Onset temperature for the build-up of a physisorbed passivant

The model and the result

A physisorbed passivant is supplied by the gas and lost by thermal desorption. The problem is to find the surface temperature that divides a bounded adsorbed layer from a film that keeps growing. The setting is C₄F₈ on silicon dioxide in cryogenic etching, represented by the following model.

The oxide is flat and has a uniform temperature T. It offers N sites per unit area, and each site carries a column of n = 0, 1, 2, … intact molecules. The columns are independent of one another. The molecule that touches the oxide is bound with energy E₁. Every further molecule rests on passivant and is bound with energy E. Both energies are positive and independent of T, and each is measured from the bottom of the binding well to the state of a molecule at rest in the gas. The gas delivers a constant flux G, counted in molecules per unit area and time. Boltzmann's constant is k and Planck's constant is h.

Let θ be the mean column height, so that the surface holds Nθ molecules per unit area. Build-up means that θ grows without bound at fixed T and G. Let s be the probability that an arriving molecule sticks, and let ν be the attempt frequency, the prefactor of the desorption rate. We shall show that, for sG < νN, the passivant builds up below the temperature

Tc = E/[k ln(νN/(sG))]   (1)

and stays bounded above it. The energy in this formula is E, the binding of the passivant to itself. The first derivation follows the capture and loss of molecules in time. The second uses no rates and asks whether a film of finite thickness can be in equilibrium with the gas.

First derivation: kinetics of the column heights

Take s to be independent of temperature and of column height. Each column then gains a molecule at the rate

a = sG/N.

A column loses molecules from its top, one at a time, and each loss is a random event without memory. The rates are taken to have the Arrhenius form with a constant prefactor:

b₁ = ν exp(−E₁/kT) for n = 1,
bₙ = b = ν exp(−E/kT) for n ≥ 2.

Two ratios will describe the solution,

x = a/b = (sG/νN) exp(E/kT),   c = b/b₁ = exp[(E₁ − E)/kT].   (2)

Let Pₙ(t) be the fraction of columns of height n, with the oxide bare at t = 0. The net current of probability from height n to height n + 1 is

Jₙ = aPₙ − bₙ₊₁Pₙ₊₁,

and conservation of probability gives the master equation

dP₀/dt = −J₀,   dPₙ/dt = Jₙ₋₁ − Jₙ for n ≥ 1.   (3)

In a stationary state the first of these equations requires J₀ = 0. The second then requires J₁ = 0, J₂ = 0, and so on. Hence P₁ = (a/b₁)P₀ = cxP₀, and Pₙ₊₁ = xPₙ for n ≥ 1, so that

Pₙ = c xⁿ P₀ for n ≥ 1.

These numbers form a probability distribution if their sum can be made equal to 1. The sum is a geometric series, which converges if and only if x < 1. In that case Σxⁿ = x/(1 − x) and Σn xⁿ = x/(1 − x)², both sums starting at n = 1, and we obtain

P₀ = (1 − x)/(1 − x + cx),

θ = cx/[(1 − x)(1 − x + cx)].   (4)

Equation (4) is the Brunauer–Emmett–Teller isotherm, with x written as a ratio of rates.

To connect the stationary state with the development in time, note that the height of a column is a Markov chain with bounded rates, in which every height can be reached from every other. The convergence theorem for such chains leaves two cases. If a normalisable stationary distribution exists, Pₙ(t) tends to it. If none exists, every Pₙ(t) tends to zero.

For x < 1 the first case holds. Compare a column that starts bare with one drawn from the stationary distribution, and let the two move together from the moment they first meet. Heights change by single steps, so the first column cannot overtake the second. The mean height therefore stays at or below the value (4) at all times, and there is no build-up.

For x ≥ 1 the second case holds. The probability leaves every finite range of heights, and θ grows without bound. To find the rate of growth, multiply (3) by n and sum over n. The sum telescopes to ΣJₙ, with n starting at 0, and gives

dθ/dt = a − b₁P₁ − b(1 − P₀ − P₁) = a − b + bP₀ + (b − b₁)P₁.

Since P₀ and P₁ tend to zero, at long times

N dθ/dt → sG − νN exp(−E/kT).   (5)

The film gains the sticking flux and loses the desorption flux of a surface fully covered with passivant. The right side is positive for x > 1 and vanishes in the marginal case x = 1.

The onset is therefore the condition x = 1. According to (2), x decreases steadily with rising T, from arbitrarily large values towards sG/νN. If sG ≥ νN, then x exceeds 1 at every temperature. If sG < νN, there is a single root, given by

E/kTc = ln(νN/(sG)),

which is (1). The ratio c does not appear in this condition. The binding to the oxide affects the amount adsorbed above Tc, through (4), and leaves Tc unchanged.

The dependence on flux follows at once. With any fixed reference flux G₀,

1/Tc = (k/E)[ln(νN/(sG₀)) − ln(G/G₀)].   (6)

Thus 1/Tc falls linearly with ln G, with slope −k/E. Writing d ln G for dG/G and using d(1/Tc) = −dTc/Tc², we find

dTc/d ln G = kTc²/E.   (7)

Call this temperature interval w. It also sets the width of the approach to the onset. Eliminating sG/νN between (1) and (2) gives

x = exp[(E/k)(1/T − 1/Tc)],

so that 1 − x = (T − Tc)/w to first order in T − Tc. As Tc is approached from above, (4) therefore diverges as θ ≈ w/(T − Tc). Just below Tc, the growth rate (5) rises from zero as dθ/dt ≈ (sG/N)(Tc − T)/w.

Second derivation: equilibrium of the film with its vapour

Now let the gas be ideal and at the temperature T of the surface, and treat it as a reservoir of molecules with chemical potential μ. We need μ in terms of the flux, and the partition function of a molecule in the film.

Let m be the molecular mass, ρ the number density of the gas, and ζ the partition function of the rotations and internal vibrations of one molecule. With the thermal wavelength λ = h/√(2πmkT), the chemical potential of the ideal gas is given by

exp(μ/kT) = ρλ³/ζ.

The flux on a plane is ρ times the average of the normal velocity v over the incoming half of the Maxwell distribution. Integrating from v = 0 to ∞,

G = ρ √(m/(2πkT)) ∫ v exp(−mv²/2kT) dv = ρ √(kT/(2πm)) = ρλkT/h.   (8)

Eliminating ρ gives

exp(μ/kT) = Ghλ²/(kTζ).   (9)

For the film, suppose that each molecule moves freely parallel to the surface within its own cell of area 1/N. Along the normal coordinate z it moves in a harmonic well of frequency f, with potential energy m(2πf)²z²/2 above the bottom. These motions are classical, f is the same in every layer, and the rotations and internal vibrations have the same partition function ζ as in the gas.

The phase-space integral for one molecule, with the energy counted from the bottom of its well, then separates into factors. The three momentum integrals, divided by h³, give 1/λ³. The two lateral coordinates give the area 1/N. The normal coordinate gives

∫ exp[−m(2πf)²z²/2kT] dz = (1/f) √(kT/(2πm)) = λkT/(hf),

where z runs over the whole axis. The product is

q = ζkT/(hfNλ²).   (10)

A column of height n ≥ 1 has the binding energy E₁ + (n − 1)E. Its molecules are identical and each occupies a distinct cell, so the n! ways of assigning them to the cells cancel the factor 1/n! for indistinguishability. The weight of the column in the grand canonical ensemble is therefore

qⁿ exp{[nμ + E₁ + (n − 1)E]/kT} = c yⁿ,

where c = exp[(E₁ − E)/kT] as before and

y = q exp[(μ + E)/kT].

The empty site has weight 1. When (9) and (10) are inserted in y, the factors ζ, λ², h and kT all cancel, leaving

y = (G/fN) exp(E/kT).   (11)

The grand partition function of one site is

Ξ = 1 + c(y + y² + y³ + …).

For y < 1 it has the finite value (1 − y + cy)/(1 − y), and the mean height is

θ = y ∂(ln Ξ)/∂y = cy/[(1 − y)(1 − y + cy)].   (12)

For y ≥ 1 the series diverges, and no film of finite mean thickness is in equilibrium with the gas.

The direction of change for y > 1 follows from the grand potential. For a film of n complete layers its value per unit area is

Ωₙ = −NkT(ln c + n ln y).

Each layer after the first changes it by −NkT ln y = N(μ_film − μ), where

μ_film = −E − kT ln q

is the chemical potential of the thick film. At fixed T and μ, spontaneous change lowers the grand potential. For y > 1 every added layer lowers it by the same amount, and condensation continues without limit. For y < 1 every layer after the first raises it, and the film stays bounded.

The boundary y = 1 is thus the coexistence condition μ = μ_film. By (11) it is reached when the flux equals the saturation flux

G_sat(T) = fN exp(−E/kT).   (13)

Solving G = G_sat(Tc) for the temperature, with G < fN, gives

Tc = E/[k ln(fN/G)].   (14)

The linear fall of 1/Tc with ln G and the slope (7) follow from (14) as they did from (1), and they have been obtained here without a sticking probability or a desorption rate.

The slope can be checked against the heat of sublimation. By equipartition, and leaving out the internal energy common to both phases, a molecule in the film has the mean energy −E + 2kT. Of the thermal part, kT belongs to the two free lateral motions and kT to the oscillator. A molecule in the gas has the enthalpy 5kT/2. If the film is assigned no volume, the enthalpy of sublimation is E + kT/2, and the Clausius–Clapeyron equation for the saturation pressure reads

d ln p_sat/dT = (E + kT/2)/(kT²).

Equation (8) with p = ρkT gives G = p/√(2πmkT). Passing from pressure to flux therefore subtracts 1/(2T), which removes the term kT/2 and leaves d ln G_sat/dT = E/(kT²). This is the reciprocal of (7).

It remains to express (14) through the attempt frequency. At coexistence the film captures the flux sG_sat, and by detailed balance it emits the same flux. The desorption rate per top molecule is then

sG_sat/N = sf exp(−E/kT).

This has the Arrhenius form, with

ν = sf.   (15)

Substituting f = ν/s turns (14) into (1). It also makes y equal to x, so that the isotherms (12) and (4) coincide. The two routes agree on the onset and on the coverage at every temperature above it. Equation (15) further shows that s and ν cannot be varied separately for a film with given f. A lower sticking probability slows capture and desorption in the same proportion, which reduces the growth rate (5) and leaves Tc where it was.

What each route assumes

Both routes assume independent columns of intact molecules, a uniform surface temperature, a supply that the growing film does not deplete, and a binding energy that is the same in all layers after the first. The last premise can be weakened. Both criteria concern the convergence of a series, and convergence is decided by the ratio of successive terms at large n. Changing the binding energies of any finite number of the lowest layers alters the isotherm and preserves (1), with E the binding energy in the thick film.

The kinetic route assumes that capture and loss are random events without memory, that s is constant, and that desorption follows the Arrhenius law with a constant ν. It takes s and ν as given. It makes no use of the velocity distribution of the gas or of thermal equilibrium between gas and surface, so it applies to a warm gas over a cold surface, provided that captured molecules take on the temperature T. It yields the rate of growth as well as the onset.

The equilibrium route assumes an ideal gas at the temperature of the surface and no process that drives the film away from equilibrium. It also assumes the particular molecular motion that led to (10): free lateral movement in a cell, a classical harmonic vibration along the normal, and internal states unchanged by condensation. In return it derives the prefactor and the exponential form of the saturation flux. It gives the direction of change and no rate. To carry its result over to a warm gas of the same flux, two kinetic premises must be added: s does not depend on the gas temperature, and the desorption rate does not depend on the state of the gas.

Changing one premise in each route shows what the straight line (6) rests on. In the equilibrium route, let the molecule be bound harmonically in all three directions with the frequency f. Then q = ζ(kT/hf)³, and the condition y = 1 with (9) gives

G_sat = (2πmf³/kT) exp(−E/kT).

More generally, if the prefactor of G_sat is proportional to T raised to a power γ, then d ln G_sat/dT = γ/T + E/(kT²), and

dTc/d ln G = kTc²/(E + γkTc).   (16)

The three-dimensional oscillator has γ = −1. The slope of 1/Tc against ln G is now −k/(E + γkTc), which varies along the curve. The linear law thus requires a prefactor independent of temperature, γ = 0.

In the kinetic route, let ions remove the top molecule of each occupied column at an additional rate R/N, where R is a constant removal flux. Suppose that they neither heat the surface nor alter the molecules that remain. The ratio of successive stationary probabilities beyond the first layer becomes a/(b + R/N). Setting it equal to 1 gives the onset under bombardment,

Tc′ = E/[k ln(νN/(sG − R))],   (17)

for 0 < sG − R < νN. Its slope is

dTc′/d ln G = (kTc′²/E) sG/(sG − R).

For sG ≤ R the ratio is below 1 at every temperature, and there is no build-up. Removal by ions has no reverse process in this model, so (17) lies outside the premises of the equilibrium route.

Since Tc′ is lower than Tc, a temperature window opens between them. Take a sidewall that receives no ions and a floor that does, both with the same T and G. For Tc′ < T < Tc the passivant builds up on the sidewall while the floor keeps a bounded layer.

Values for a model passivant

Give the molecule the mass of C₄F₈, 200 amu, and let it arrive from a gas at 300 K. The remaining parameters are assumed: E = 0.25 eV, E₁ = 0.30 eV, N = 2.0 × 10¹⁸ m⁻², f = 1.0 × 10¹² s⁻¹ and s = 0.5, the last being independent of the gas temperature. Equation (15) then gives ν = 5.0 × 10¹¹ s⁻¹. The results below belong to this model and are not measured properties of C₄F₈ or of silicon dioxide.

The flux at a partial pressure p follows from (8), evaluated at the gas temperature. At fixed gas temperature G is proportional to p. Equations (1) and (7) give the following values.

p (Pa) | G (m⁻² s⁻¹) | Tc (K) | 1/Tc (K⁻¹) | w (K)
0.01 | 1.08 × 10²⁰ | 122.7 | 0.008151 | 5.19
0.1 | 1.08 × 10²¹ | 135.9 | 0.007357 | 6.37
1 | 1.08 × 10²² | 152.4 | 0.006563 | 8.00
10 | 1.08 × 10²³ | 173.3 | 0.005770 | 10.35

Each tenfold increase of the flux lowers 1/Tc by the same amount, (k/E) ln 10 = 7.94 × 10⁻⁴ K⁻¹. Conversely, the onset temperatures Tc(G) and Tc(G′) at two fluxes determine the binding energy without knowledge of the prefactor:

E = k ln(G′/G)/[1/Tc(G) − 1/Tc(G′)].

With E known, either onset fixes the combination νN/s, but not its three factors separately.

At p = 1 Pa the logarithm in (1) is E/kTc = 19.0. The onset temperature is proportional to E, whereas, by (14), a small fractional change of G, N or f changes Tc by a fraction smaller in magnitude by this factor. For a film with the same E and the same onset temperature but with γ = −1, equation (16) gives a slope of 8.45 K in place of 8.00 K.

At the same pressure, (2) and (4) give the stationary coverage above the onset.

T (K) | x | c | θ (layers)
155 | 0.723 | 42.2 | 3.58
160 | 0.403 | 37.6 | 1.61
180 | 0.0537 | 25.1 | 0.621
200 | 0.0107 | 18.2 | 0.167

Setting θ = 1 in (4) gives (1 − x)² = cx², or x = 1/(1 + √c). The model surface reaches this mean coverage of one layer at 169.1 K, which is 16.7 K above the onset. Between these two temperatures it holds more than one layer on average, and the amount is still bounded in time. At 150 K, below the onset, (5) gives continued growth at 697 layers per second.

According to (4), the binding to the oxide affects the amount adsorbed and leaves the onset unchanged. The figure shows θ against T at p = 1 Pa and E = 0.25 eV for the model value E₁ = 0.30 eV and for a weaker and a stronger binding to the oxide, starting just above Tc = 152.4 K. The three curves lie far apart on a warm surface, but on cooling they all approach w/(T − Tc) and diverge at the same temperature.

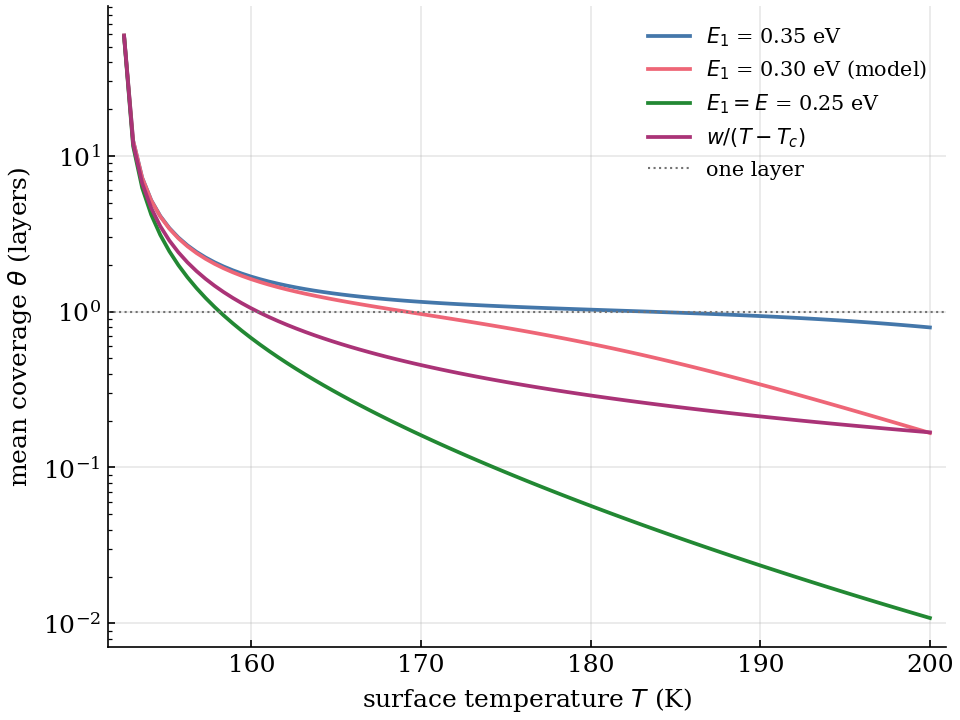

Finally, take p = 0.1 Pa, for which the sticking flux is sG = 5.38 × 10²⁰ m⁻² s⁻¹, and an assumed removal flux R = 2.0 × 10²⁰ m⁻² s⁻¹ on the floor of a feature. Equation (17) lowers the onset on the floor to 133.0 K, while the onset on the sidewall remains at 135.9 K. The model passivant then builds up on the sidewall and stays bounded on the floor within a temperature window of 2.9 K.